\section*{Auger heating of a dense electron--hole plasma: the assumption of nondegenerate carriers}

\subsection*{Statement}

A uniform plasma holds $n$ electrons and $n$ holes per volume at a common temperature $T_e$. The lattice stays at $T_L$, and Auger recombination removes pairs at the rate $Cn^3$. The mean kinetic energy per pair relaxes to its value at $T_L$ with the time $\tau_e$. Define
\begin{equation}
r=Cn^2\tau_e ,\qquad \nu_L=\frac{n}{N(T_L)},\qquad
N(T)=2\left(\frac{m k T}{2\pi\hbar^2}\right)^{3/2},
\end{equation}
where $m$ is the density-of-states mass, taken equal for electrons and holes. For nondegenerate carriers, $\nu_L\to0$, the quasi-steady temperature is
\begin{equation}
T_0=\frac{T_L+rE_g/(3k)}{1-r},\qquad r<1. \label{eq:zero}
\end{equation}
For $r\ll1$ and $3kT_L\ll E_g$ this becomes
\begin{equation}
T_e-T_L=\frac{Cn^2E_g\tau_e}{3k}. \label{eq:short}
\end{equation}
The assumption examined here is nondegeneracy. When it is dropped, the first correction, linear in $\nu_L$, is
\begin{equation}
\delta T=\frac{\nu_L T_L}{2^{5/2}(1-r)}
\left[1-(1-2r)\sqrt{\frac{T_L}{T_0}}\,\right]. \label{eq:first}
\end{equation}
It is positive for $0<r<1$: degeneracy makes the plasma hotter.

\subsection*{Premises}

The laser pulse has ended, and transport and impact ionisation are left out. The bands are parabolic, the carriers do not interact, and the gap $E_g$ is fixed. The parameters $C$ and $\tau_e$ keep their values when the statistics change. Quasi-steady means that the term in $dT_e/dt$ is dropped from the energy balance.

\subsection*{Where the assumption enters}

Let $K(n,T)$ be the kinetic energy density of both carrier types and $w=K/n$ the kinetic energy per pair. An Auger event conserves $nE_g+K$, so it raises $K$ by $E_g$. Hence
\begin{equation}
\frac{dK}{dt}=Cn^3E_g-\frac{n\,[w(n,T_e)-w(n,T_L)]}{\tau_e},\qquad
\frac{dn}{dt}=-Cn^3 .
\end{equation}
The chain rule gives
\begin{equation}
\frac{dK}{dt}=-K_n\,Cn^3+n\left(\frac{\partial w}{\partial T}\right)_{\!n}\frac{dT_e}{dt},\qquad
K_n=\left(\frac{\partial K}{\partial n}\right)_{\!T}.
\end{equation}
Dropping the last term leaves
\begin{equation}
w(n,T_e)-w(n,T_L)=r\,[E_g+K_n(n,T_e)] . \label{eq:balance}
\end{equation}
No statistics have been used so far. Nondegeneracy enters through $w=3kT$ and $K_n=3kT$, which turn (\ref{eq:balance}) into $T_0-T_L=r[E_g/(3k)+T_0]$. Its solution is (\ref{eq:zero}).

The same solution shows what the quasi-steady premise requires. Since $dr/dt=-2r^2/\tau_e$, the rate $|dT_0/dt|$ is $2r/(1-r)$ times the cooling rate $(T_0-T_L)/\tau_e$. In the nondegenerate case the dropped term is therefore small when $r\ll1$.

\subsection*{Derivation of the first correction}

With the normalised Fermi integrals
\begin{equation}
F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{x^j\,dx}{1+e^{x-\eta}},\qquad
\frac{dF_j}{d\eta}=F_{j-1},
\end{equation}
parabolic bands give $n=N(T)F_{1/2}(\eta)$ and $K=3kT\,N(T)F_{3/2}(\eta)$. It follows that
\begin{equation}
w=3kT\,\frac{F_{3/2}(\eta)}{F_{1/2}(\eta)},\qquad
K_n=3kT\,\frac{F_{1/2}(\eta)}{F_{-1/2}(\eta)} . \label{eq:fermi}
\end{equation}
Let $z=e^\eta$ be small, so that $F_j=z-z^2/2^{j+1}+O(z^3)$, and let $\nu=n/N(T)=F_{1/2}$. To first order in $\nu$,
\begin{equation}
w=3kT\left(1+\frac{\nu}{2^{5/2}}\right),\qquad
K_n=3kT\left(1+\frac{2\nu}{2^{5/2}}\right). \label{eq:virial}
\end{equation}
At fixed density $\nu\propto T^{-3/2}$, hence $\nu T=\nu_LT_L\sqrt{T_L/T}$. Insert (\ref{eq:virial}) into (\ref{eq:balance}), divide by $3k$, and write $T_e=T_0+\delta T$ and $s=\sqrt{T_L/T_0}$. The terms of zeroth order cancel. Those of first order give
\begin{equation}
(1-r)\,\delta T=\frac{\nu_LT_L}{2^{5/2}}\,\bigl[(1-s)+2rs\bigr],
\end{equation}
which is (\ref{eq:first}).

The two terms in the bracket have separate origins. The part $1-s$ arises because the degeneracy energy per pair falls as the plasma warms, so a given energy input produces a larger temperature rise. The part $2rs$ arises because $K_n$ is larger than $3kT$.

\subsection*{Size in silicon}

Take $n=$ 5 × 10²⁰ cm$^{-3}$, $\tau_e=$ 0.5 ps and $T_L=$ 300 K. The gap is 1.12 eV (300 K; compiled value, Wing 2021). The Auger coefficient is assumed to be 4 × 10⁻³¹ cm$^6$ s$^{-1}$. The density-of-states mass, with all valleys and valence bands included, is assumed to be 1 free-electron mass for each carrier type. The temperatures below are therefore those of the model plasma.

These inputs give $r=$ 0.0500 and $\nu_L=$ 19.9. Even at the temperature $T_0$ the ratio $n/N$ is 8.16, which exceeds 1. The condition on $r$ thus does not secure the nondegenerate formula; $n\ll N$ is a separate condition, and it is violated here.

Since $\nu_L$ is not small, equation (\ref{eq:balance}) must also be solved with the full Fermi integrals (\ref{eq:fermi}). Fixed density gives
\begin{equation}
T_e(\eta)=T_L\left[\frac{\nu_L}{F_{1/2}(\eta)}\right]^{2/3},
\end{equation}
so that $\eta$ is the one unknown. The solution is $\eta=$ 2.82.

\begin{center}
\begin{tabular}{lr}
\hline
Quantity & Value (K)\\
\hline
Excess temperature from the short form (\ref{eq:short}) & 217\\
Nondegenerate excess temperature $T_0-T_L$ from (\ref{eq:zero}) & 244\\
First correction $\delta T$ from (\ref{eq:first}) & 369\\
Excess temperature with the first correction & 613\\
Excess temperature with full Fermi statistics & 552\\
\hline
\end{tabular}
\end{center}

The first correction is 1.51 times the nondegenerate excess temperature. A correction larger than the term it corrects gives no controlled value; the full solution confirms its sign here. Full Fermi statistics raise the temperature by 308 K above $T_0$, which is less than $\delta T$. The excess temperature becomes 2.26 times the nondegenerate one. Within the stated premises, this plasma has to be treated with (\ref{eq:balance}) and (\ref{eq:fermi}).

The gap between the nondegenerate excess temperature and the value with the first correction widens as the density rises, and the full solution at $n=$ 5 × 10²⁰ cm$^{-3}$ lies between the two curves. The excess temperature $T_e-T_L$ is plotted against $n$ for fixed $\tau_e=$ 0.5 ps and $T_L=$ 300 K, with the gap, Auger coefficient and mass given above.

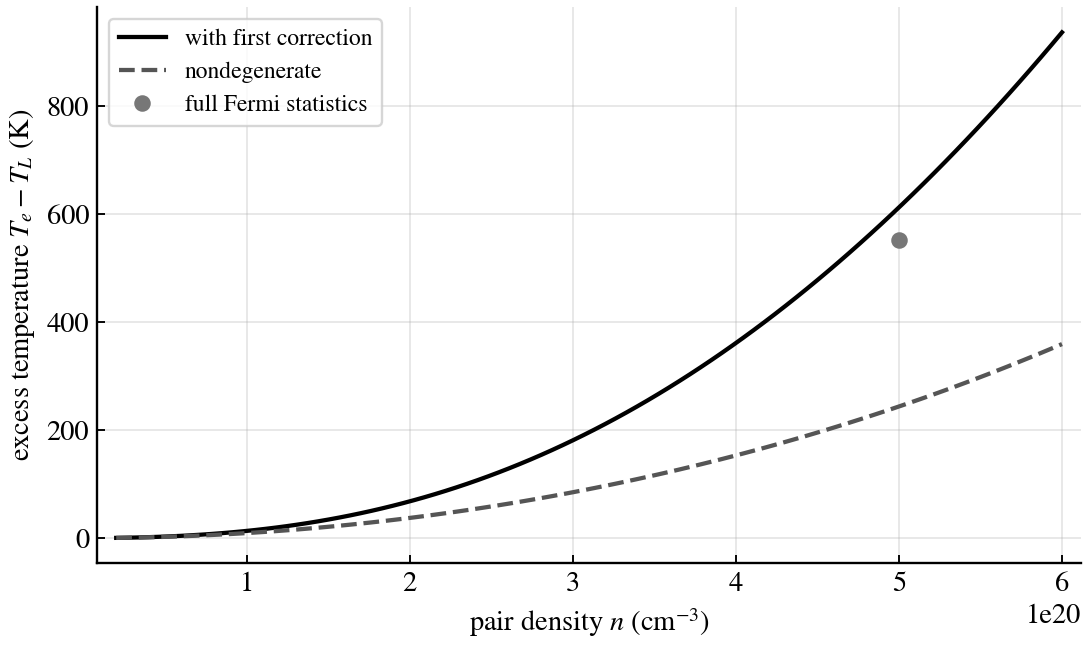

